# Dividing counting time between a copper Kα peak and its background

## Problem

I measure the copper Kα fluorescence of a copper seed layer with one detector channel. The channel first counts at the peak setting for a time $t_p$, then at a background setting for a time $t_b$. The data are:

- gross mean rate at the peak setting, line plus background: $R_p$ = 1000 s$^{-1}$
- mean rate at the background setting: $R_b$ = 50 s$^{-1}$
- total counting time: $T = t_p + t_b$ = 100 s
- sensitivity of the net rate to layer thickness, an assumed model parameter: $k$ = 20 s$^{-1}$ nm$^{-1}$

I want to find:

1. the times $t_p$ and $t_b$ that give the net rate its smallest standard deviation;
2. the absolute and relative standard deviations at that split, and the resulting standard deviation of the thickness;
3. the price of two simpler rules, equal times and times proportional to the rates;
4. the price of rounding the split to 80 s and 20 s, and of planning with a pilot background rate of 100 s$^{-1}$ when the true one is 50 s$^{-1}$;
5. the total time needed for a relative standard deviation of 0.25 %.

## Premises and conventions

I take both mean rates as constant during the measurement. Counts are Poisson distributed, the two counting periods are independent, and every event is recorded, so there is no dead-time correction. The background under the peak has the same mean rate as the background setting. The times are fixed before counting starts, and $T$ contains counting time alone.

A count is a pure number, so a rate has the unit s$^{-1}$ and the variance of a rate has the unit s$^{-2}$. "Relative variance" means the variance of the net-rate estimate divided by the square of the true net rate $R_n = R_p - R_b$, with $R_p > R_b > 0$.

## Solution

### From counts to the variance of the net rate

Let $N_p$ and $N_b$ be the counts collected in the two periods. My estimate of the net rate is

$$\hat R_n = \frac{N_p}{t_p} - \frac{N_b}{t_b}.$$

Its mean is $R_p - R_b = R_n$. A Poisson count has a variance equal to its mean, so $N_p$ has variance $R_p t_p$. Dividing the count by the fixed time $t_p$ divides the variance by $t_p^2$, which leaves $R_p/t_p$. The background term works the same way. For independent counts the variances add, even though the rates are subtracted:

$$V = \sigma^2 = \frac{R_p}{t_p} + \frac{R_b}{t_b}.$$

The true net rate does not depend on the split. The split that minimizes $V$ therefore also minimizes the relative variance $V/R_n^2$.

### The best split

I write $t_p = xT$ and $t_b = (1-x)T$ with $0 < x < 1$. Then

$$TV = \frac{R_p}{x} + \frac{R_b}{1-x}.$$

I could set the derivative to zero, but completing a square gives me the minimum and the price of missing it together. With $1/x = 1 + (1-x)/x$ and $1/(1-x) = 1 + x/(1-x)$,

$$TV = R_p + R_b + R_p\,\frac{1-x}{x} + R_b\,\frac{x}{1-x}.$$

The product of the last two terms is $R_pR_b$, whatever $x$ is. Their sum is therefore $2\sqrt{R_pR_b}$ plus the square of the difference of their roots:

$$TV = \left(\sqrt{R_p}+\sqrt{R_b}\right)^2 + \frac{\left[\sqrt{R_p}\,(1-x) - \sqrt{R_b}\,x\right]^2}{x(1-x)}.$$

The second term cannot be negative. It vanishes at

$$x^* = \frac{\sqrt{R_p}}{\sqrt{R_p}+\sqrt{R_b}}, \qquad\text{that is,}\qquad \frac{t_p}{t_b} = \sqrt{\frac{R_p}{R_b}}.$$

This is the global minimum on $0<x<1$, with

$$V_{\min} = \frac{\left(\sqrt{R_p}+\sqrt{R_b}\right)^2}{T}.$$

For the relative variance I factor the net rate as $R_n = (\sqrt{R_p}-\sqrt{R_b})(\sqrt{R_p}+\sqrt{R_b})$. The sum of roots cancels:

$$\frac{V_{\min}}{R_n^2} = \frac{1}{T\left(\sqrt{R_p}-\sqrt{R_b}\right)^2}.$$

The plus sign in the absolute variance thus becomes a minus sign in the relative one. The units agree: $\sqrt{R}$ has the unit s$^{-1/2}$, its square has s$^{-1}$, and multiplication by $T$ leaves a pure number.

The square bracket above equals $(\sqrt{R_p}+\sqrt{R_b})(x^*-x)$. Dividing $V$ by $V_{\min}$ then gives the penalty formula that I need for parts 3 and 4:

$$\frac{V}{V_{\min}} = 1 + \frac{(x-x^*)^2}{x(1-x)}.$$

### Part 1: the times

The roots of the rates are

- $\sqrt{R_p}$ = 31.6 s$^{-1/2}$
- $\sqrt{R_b}$ = 7.07 s$^{-1/2}$

Their ratio is $t_p/t_b$ = 4.47, and the peak fraction is $x^*$ = 0.817. With $T$ = 100 s I get

- $t_p = x^*T$ = 81.7 s
- $t_b = (1-x^*)T$ = 18.3 s

As a check, I ask what a small transfer of time does. Lengthening the peak period lowers $V$ at the rate $R_p/t_p^2$, while shortening the background period raises it at the rate $R_b/t_b^2$. At the optimum these must balance. The numbers are 0.150 s$^{-3}$ and 0.150 s$^{-3}$, so they do.

### Part 2: the standard deviations

The two contributions to the variance are

- peak: $R_p/t_p$ = 12.2 s$^{-2}$
- background: $R_b/t_b$ = 2.74 s$^{-2}$

Their sum is $V_{\min}$ = 15.0 s$^{-2}$, and its root is $\sigma$ = 3.87 s$^{-1}$. The net rate is $R_n$ = 950 s$^{-1}$, so

$$\frac{\sigma}{R_n} = \frac{1}{\sqrt{T}\left(\sqrt{R_p}-\sqrt{R_b}\right)}$$

comes to 0.407 %.

For the thickness $d$ I use the linear model $R_n = kd$, with the assumed $k$ taken as free of error. The model thickness is $d = R_n/k$ = 47.5 nm. Its counting standard deviation is $\sigma_d = \sigma/k$ = 0.193 nm. Since $k$ cancels in $\sigma_d/d$, the relative standard deviation of the thickness is that of the net rate. The values in nanometres belong to the model, because they rest on the assumed $k$.

I also want to know what the background costs. A line with the same net rate $R_n$ and no background, counted at the peak for the whole time $T$, would have relative variance $1/(TR_n)$. The optimized measurement has a relative variance larger by the factor

$$\frac{R_n}{\left(\sqrt{R_p}-\sqrt{R_b}\right)^2} = \frac{\sqrt{R_p}+\sqrt{R_b}}{\sqrt{R_p}-\sqrt{R_b}},$$

which is 1.58 here. At equal precision, this is also the factor in total counting time.

### Part 3: two simpler rules

For equal times, $t_p = t_b = T/2$, the variance is

$$V_{\mathrm{eq}} = \frac{2(R_p+R_b)}{T}.$$

For times proportional to the rates, $t_p = TR_p/(R_p+R_b)$ and $t_b = TR_b/(R_p+R_b)$. Each period then contributes $(R_p+R_b)/T$ to the variance, and the sum is again $2(R_p+R_b)/T$. The two rules have the same variance, although their times differ.

I can also show which splits do better than both. The condition $V < V_{\mathrm{eq}}$, multiplied by the positive quantity $Tx(1-x)$ and rearranged, reads

$$(2x-1)\left[(R_p+R_b)x-R_p\right] < 0.$$

For $R_p > R_b$ this holds when $x$ lies between $1/2$ and $R_p/(R_p+R_b)$. In the present case the peak fraction may lie anywhere between 1/2 and 0.952, and the result beats both rules.

Numerically, $V_{\mathrm{eq}}$ = 21 s$^{-2}$. The relative standard deviation is 0.482 %, against 0.407 % at the optimum.

The relative standard deviation has a broad minimum at $x^*$ = 0.817 and meets the level of the two simpler rules on either side, at $x$ = 1/2 for equal times and at $x$ = 0.952 for times proportional to the rates. The curve shows $\sigma/R_n$ against the peak fraction $x$, with $R_p$ = 1000 s$^{-1}$, $R_b$ = 50 s$^{-1}$ and $T$ = 100 s held fixed.

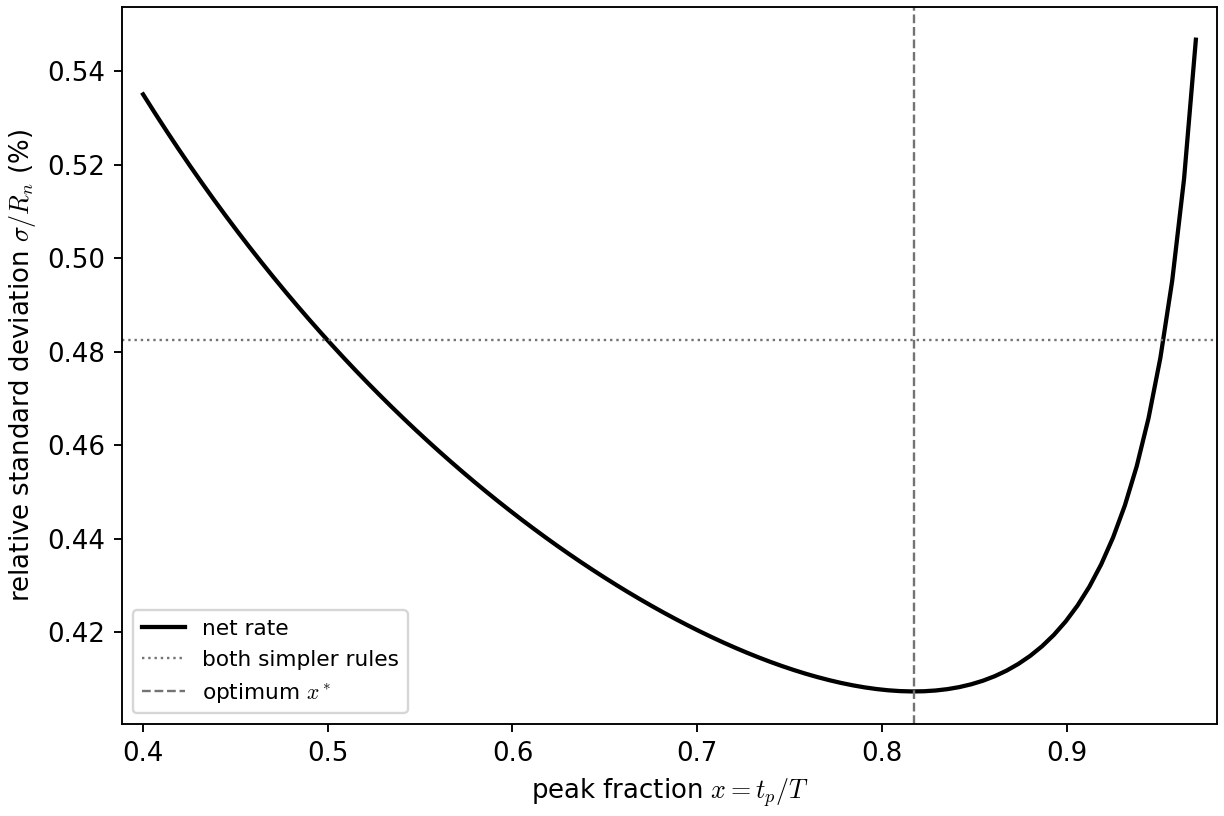

### Part 4: a rounded split and a wrong pilot rate

For the rounded times, $x = t_p/T$ = 0.800. The penalty formula gives an excess variance $V/V_{\min}-1$ of 0.186 %.

For the wrong pilot rate, I insert 100 s$^{-1}$ for the background when I plan the split, and I obtain $x$ = 0.760. The counting itself still follows the true rates, so the penalty formula keeps the true $x^*$ = 0.817. The excess variance is 1.81 %.

Both penalties are small because the numerator is the square of the error in $x$: the first-order term is absent at a minimum. The comparison for $T$ = 100 s is:

| Split | $t_p$ (s) | $t_b$ (s) | $\sigma/R_n$ (%) | Excess variance (%) |
|---|---|---|---|---|
| Optimum | 81.7 | 18.3 | 0.407 | 0 |
| Rounded | 80 | 20 | 0.408 | 0.186 |
| Wrong pilot rate | 76.0 | 24.0 | 0.411 | 1.81 |
| Equal times | 50 | 50 | 0.482 | 40.3 |
| Proportional to rates | 95.2 | 4.76 | 0.482 | 40.3 |

### Part 5: the time for a required precision

I call the required relative standard deviation $\varepsilon$ and solve the relative-variance formula for the total time:

$$T_\varepsilon = \frac{1}{\varepsilon^2\left(\sqrt{R_p}-\sqrt{R_b}\right)^2}.$$

With $\varepsilon$ = 0.25 %, entered as the pure number 0.00250, I get $T_\varepsilon$ = 265 s. The fraction $x^*$ does not contain $T$, so I divide this time as before: 217 s at the peak and 48.5 s at the background setting.

With equal times, the same precision requires

$$T_{\varepsilon,\mathrm{eq}} = \frac{2(R_p+R_b)}{\varepsilon^2R_n^2},$$

which is 372 s. The square-root rule therefore saves 107 s per measurement at this precision.

## Result

For the stated rates and 100 s of counting, I count for 81.7 s at the peak and 18.3 s at the background setting. The net copper Kα rate is then 950 s$^{-1}$ with a standard deviation of 3.87 s$^{-1}$, or 0.407 %.